# Thermionic-field emission: resistivity exponent and energy of peak emission

The higher the energy of an electron, the thinner the Schottky barrier it has to tunnel through, but the fewer electrons there are at that energy. We show that the product of transmission and occupation has a single peak. Its position, height and width give the specific contact resistivity

$$\rho_c=\left(\frac{\partial J}{\partial V}\right)^{-1}_{V=0},$$

where $J$ is the current density and $V$ the voltage across the contact.

## Conventions and premises

The metal fills $x<0$ and an n-type semiconductor fills $x>0$. The elementary charge is $q>0$, and SI units are used. Energies are measured upward from the conduction-band edge in the neutral bulk. The Fermi level lies at $u_F$, which is positive above that edge and negative below it. The barrier height $\phi_B$ is an energy, measured from the metal Fermi level to the band edge at the interface. At zero bias the top of the barrier therefore lies at

$$E_b=\phi_B+u_F .$$

The model has four premises.

1. **Electrostatics.** The contact is planar, the permittivity is $\varepsilon$, and the donors are fully ionized with uniform density $N$. A layer of width $W$ is free of mobile charge, and the semiconductor beyond it is neutral. The model contains no image force, interfacial layer or holes.
2. **Band structure.** The conduction band has $g$ equivalent, isotropic, parabolic valleys of mass $m$, each with two spin states. The energy of an electron splits into a part $E$ for motion normal to the interface and a lateral part $E_\parallel$.
3. **Transmission.** Crossing conserves total energy and lateral momentum. The probability of crossing, $D(E)$, is the WKB exponential with unit prefactor for $0<E<E_b$ and equals 1 for $E\ge E_b$.
4. **Reservoirs.** The metal and the bulk semiconductor are each in equilibrium at temperature $T$, with Fermi levels that differ by $qV$.

By the first two premises, $u_F$ is fixed by neutrality of the bulk:

$$N=N_c\,\mathcal F_{1/2}\!\left(\frac{u_F}{k_BT}\right),\qquad N_c=2g\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2},\tag{1}$$

where $\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty \frac{\sqrt t\,dt}{1+e^{t-\eta}}$ is the Fermi–Dirac integral.

## Step 1: The barrier is a parabola

Let $U(x)$ be the conduction-band edge. The depleted layer carries the charge density $qN$, so Poisson's equation for the electron energy reads $U''=q^2N/\varepsilon$. The layer joins the field-free bulk with $U(W)=U'(W)=0$. Integrating twice and setting $U(0)=E_b$ gives

$$U(x)=E_b\left(1-\frac xW\right)^2,\qquad W=\sqrt{\frac{2\varepsilon E_b}{q^2N}} .\tag{2}$$

## Step 2: The conductance is one integral over energy

The semiconductor states are occupied according to $f(E+E_\parallel)$, where

$$f(E)=\frac{1}{1+e^{(E-u_F)/k_BT}} .$$

A forward bias $V$ puts the metal Fermi level at $u_F-qV$, so the metal occupation is $f(E+E_\parallel+qV)$.

The current is the sum over states of charge times normal velocity $v_x$ times transmission times the difference in occupation. There are $2g\,d^3k/(2\pi)^3$ states per unit volume in the wave-vector element $d^3k$. For a parabolic band, $v_x\,dk_x=dE/\hbar$, and a ring of lateral wave vectors has the area $2\pi m\,dE_\parallel/\hbar^2$. Counting forward current as positive,

$$J=\frac{gmq}{2\pi^2\hbar^3}\int_0^\infty dE\,D(E)\int_0^\infty dE_\parallel\,\big[f(E+E_\parallel)-f(E+E_\parallel+qV)\big].$$

To first order in $V$ the bracket is $-qV f'(E+E_\parallel)$, and its integral over $E_\parallel$ is $qVf(E)$. The bias also changes $D$, but that change multiplies a bracket that vanishes at $V=0$, so it enters $J$ at second order. Hence, with $D$ taken at zero bias,

$$\frac1{\rho_c}=C\int_0^\infty D(E)\,f(E)\,dE,\qquad C=\frac{gmq^2}{2\pi^2\hbar^3}.\tag{3}$$

We call $D(E)f(E)$ the emission spectrum. It is a distribution in the normal energy $E$, because the lateral energy has been integrated out.

## Step 3: Transmission through the parabola

For $0<E<E_b$, premise 3 gives $D=e^{-\Gamma}$ with

$$\Gamma(E)=\frac2\hbar\int_0^{x_t}\sqrt{2m\,[U(x)-E]}\;dx ,$$

where the turning point $x_t$ satisfies $U(x_t)=E$. Substituting $s=1-x/W$ and using (2),

$$\Gamma=\frac{2W\sqrt{2mE_b}}{\hbar}\int_{\sqrt{E/E_b}}^{1}\sqrt{s^2-\frac{E}{E_b}}\;ds .$$

With $W$ from (2), the factor in front equals $2E_b/E_{00}$, where

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .\tag{4}$$

To do the integral, label each energy by a parameter $\theta$:

$$E=\frac{E_b}{\cosh^2\theta}.\tag{5}$$

As $\theta$ rises from 0 to $\infty$, $E$ falls monotonically from the barrier top to the bulk band edge. Put $s=\cosh t/\cosh\theta$, with $t$ running from 0 to $\theta$. The square root becomes $\sinh t/\cosh\theta$, and $ds=\sinh t\,dt/\cosh\theta$. Since $\int_0^\theta\sinh^2t\,dt=\tfrac12(\sinh\theta\cosh\theta-\theta)$,

$$\Gamma=\frac{E_b}{E_{00}}\left(\tanh\theta-\frac{\theta}{\cosh^2\theta}\right)=\frac{E_b\tanh\theta-E\,\theta}{E_{00}} .\tag{6}$$

Now differentiate the last form with respect to $E$. The terms containing $d\theta/dE$ carry the factor $E_b/\cosh^2\theta-E$, which is zero by (5). For the second derivative use $dE/d\theta=-2E\tanh\theta$, also from (5). The results are

$$\frac{d\Gamma}{dE}=-\frac{\theta}{E_{00}},\qquad \frac{d^2\Gamma}{dE^2}=\frac{1}{2E_{00}\,E\tanh\theta}.\tag{7}$$

## Step 4: The energy of peak emission

We add a fifth premise: the electrons that carry the current lie in the Boltzmann tail, so that $f$ may be replaced by $e^{-(E-u_F)/k_BT}$. The emission spectrum below the barrier top is then $e^{-S(E)}$, with

$$S(E)=\Gamma(E)+\frac{E-u_F}{k_BT}.$$

By (7), its slope is

$$S'(E)=\frac1{k_BT}-\frac{\theta}{E_{00}} .$$

The first term is the rate at which occupation is lost with rising energy, and the second is the rate at which transmission is gained. They balance when $\theta$ equals

$$b\equiv\frac{E_{00}}{k_BT}.$$

Because $S''=\Gamma''$ is positive throughout $0<E<E_b$, this saddle point is the single minimum of $S$ in that interval. Inserting $\theta=b$ in (5) gives the energy of peak emission above the bulk band edge:

$$\boxed{E_m=\frac{\phi_B+u_F}{\cosh^2(E_{00}/k_BT)}}\tag{8}$$

The peak lies $E_b\tanh^2b$ below the barrier top. By (2), an electron at this energy tunnels through a thickness $x_t=W(1-1/\cosh b)$. Since $b\propto\sqrt N/T$, heavier doping or a lower temperature moves the peak to a smaller fraction of the barrier.

## Step 5: The exponent

Evaluate $S$ at the peak, using (6):

$$S(E_m)=\frac{E_b\tanh b}{E_{00}}-\frac{E_m b}{E_{00}}+\frac{E_m}{k_BT}-\frac{u_F}{k_BT}.$$

The two middle terms cancel because $b/E_{00}=1/k_BT$. What remains is

$$S_m=\frac{\phi_B+u_F}{E_0}-\frac{u_F}{k_BT},\qquad E_0=E_{00}\coth\frac{E_{00}}{k_BT}.\tag{9}$$

The Fermi energy appears twice for two separate reasons. It adds to the band bending $E_b$, which gives $u_F/E_0$. It also raises the occupation at each energy above the band edge, which gives $-u_F/k_BT$.

## Step 6: The saddle-point integral

Expand $S$ to second order about the peak:

$$S(E)\simeq S_m+\frac{(E-E_m)^2}{2\sigma^2},\qquad \sigma^2=\frac{1}{S''(E_m)}=\frac{2E_{00}E_b\tanh b}{\cosh^2b},\tag{10}$$

where (7) and (8) supply the curvature. The sixth premise is that the peak is narrow enough for this Gaussian to stand for the whole spectrum, with the limits of (3) extended to $\pm\infty$. The integral is then $\sqrt{2\pi}\,\sigma\,e^{-S_m}$, and

$$\boxed{\rho_c=\frac{\cosh b}{2C\sqrt{\pi E_{00}(\phi_B+u_F)\tanh b}}\;\exp\!\left[\frac{\phi_B+u_F}{E_0}-\frac{u_F}{k_BT}\right]}\tag{11}$$

At fixed doping and temperature, the sensitivity to the barrier height follows by differentiation:

$$\frac{\partial\ln\rho_c}{\partial\phi_B}=\frac1{E_0}-\frac1{2E_b}.\tag{12}$$

For comparison, the energies above the barrier, where $D=1$, contribute to (3) the conductance per unit area

$$G_{\rm top}=Ck_BT\ln\!\left(1+e^{-\phi_B/k_BT}\right),\tag{13}$$

which varies as $e^{-\phi_B/k_BT}$ for $\phi_B\gg k_BT$. Because $E_0/k_BT=b\coth b>1$, the thermionic-field resistivity depends less steeply on $\phi_B$ than emission over the top does.

## Range of validity

Equation (11) rests on premises 1 to 4 and on the two added premises. The Boltzmann premise requires the peak to lie well above the Fermi level: $E_m-u_F\gg k_BT$ and $E_m-u_F\gg\sigma$. The Gaussian premise requires it to lie well inside the interval $0<E<E_b$. From (8) to (10), the two distances in units of the width are

$$\frac{E_m}{\sigma}=\frac{1}{\sinh b}\sqrt{\frac{E_b}{2E_0}}\gg1,\qquad \frac{E_b-E_m}{\sigma}=\sinh b\,\sqrt{\frac{E_b}{2E_0}}\gg1 .\tag{14}$$

These conditions bound $b$ from above and from below, and their product requires $E_b\gg2E_0$.

They also control the first term dropped from (10). With $\tanh\theta=\sqrt{1-E/E_b}$, equation (7) gives $S'''/S''=-1/E+1/[2(E_b-E)]$. One width above the peak, the cubic term is therefore

$$\frac{S'''(E_m)\,\sigma^3}{6}=\frac16\left[\frac{\sigma}{2(E_b-E_m)}-\frac{\sigma}{E_m}\right],$$

which is small when (14) holds.

## Numerical illustration: Ti on n-type 4H-SiC

Take a model of a Ti contact on 4H-SiC with a donor density of 2 × 10¹⁹ cm⁻³ at 500 K. We assume a barrier height of 0.8 eV, a relative permittivity of 10, and 3 isotropic valleys with a mass of 0.4 free-electron masses. The results below belong to this model with its assumed parameters, and are not material data.

The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated). With that gap, the assumed barrier puts the Fermi level 2.46 eV above the valence-band edge at the interface, consistent with leaving out holes.

| Quantity | Equation | Value |
|---|---|---|
| Thermal energy $k_BT$ | | 43.1 meV |
| Effective density of states $N_c$ | (1) | 4.10 × 10¹⁹ cm⁻³ |
| Fermi level $u_F$ | (1) | −23.5 meV |
| Barrier top $E_b$ | | 776 meV |
| Depletion width $W$ | (2) | 6.55 nm |
| Tunnelling energy $E_{00}$ | (4) | 41.5 meV |
| Ratio $b=E_{00}/k_BT$ | | 0.964 |
| Peak energy $E_m$ | (8) | 345 meV |
| Slope energy $E_0$ | (9) | 55.7 meV |
| Exponent $S_m$ | (9) | 14.5 |
| Peak width $\sigma$ | (10) | 146 meV |
| Contact resistivity $\rho_c$ | (11) | 2.78 × 10⁻⁴ Ω cm² |

Here $u_F$ is negative, so the Fermi level lies below the bulk band edge; no step of the derivation depended on its sign. Emission peaks at 44% of the barrier top $E_b$. An electron at that energy tunnels through 2.19 nm with a probability of 0.0026.

The peak lies above the Fermi level by 8.5 times $k_BT$, or 2.5 widths. The two ratios in (14) are 2.4 and 3.0. To test whether these margins suffice, we integrate (3) numerically with the full Fermi function, the transmission from (6) and the part (13) above the barrier. This gives 2.87 × 10⁻⁴ Ω cm², which is 3.3% above the saddle-point value.

The balance of Step 4 appears when $D$, the full Fermi function $f$ and their product are plotted from the bulk band edge to the barrier top, here for $N$ = 2 × 10¹⁹ cm⁻³, $T$ = 500 K and $\phi_B$ = 0.8 eV. Transmission rises and occupation falls by many decades, leaving a single peak in $Df$ at $E_m$ = 345 meV. The Gaussian of Step 6, of width $\sigma$ = 146 meV, follows the spectrum closely around the peak and overestimates it near the band edge, where the emission is weak.

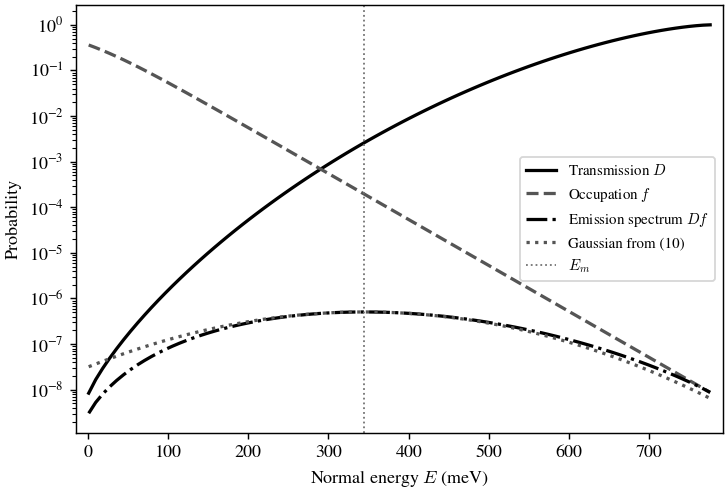

Emission over the top supplies 0.21% of the conductance of this model contact, and tunnelling supplies the rest. By (12), its resistivity changes with barrier height at a local rate of one decade per 133 meV.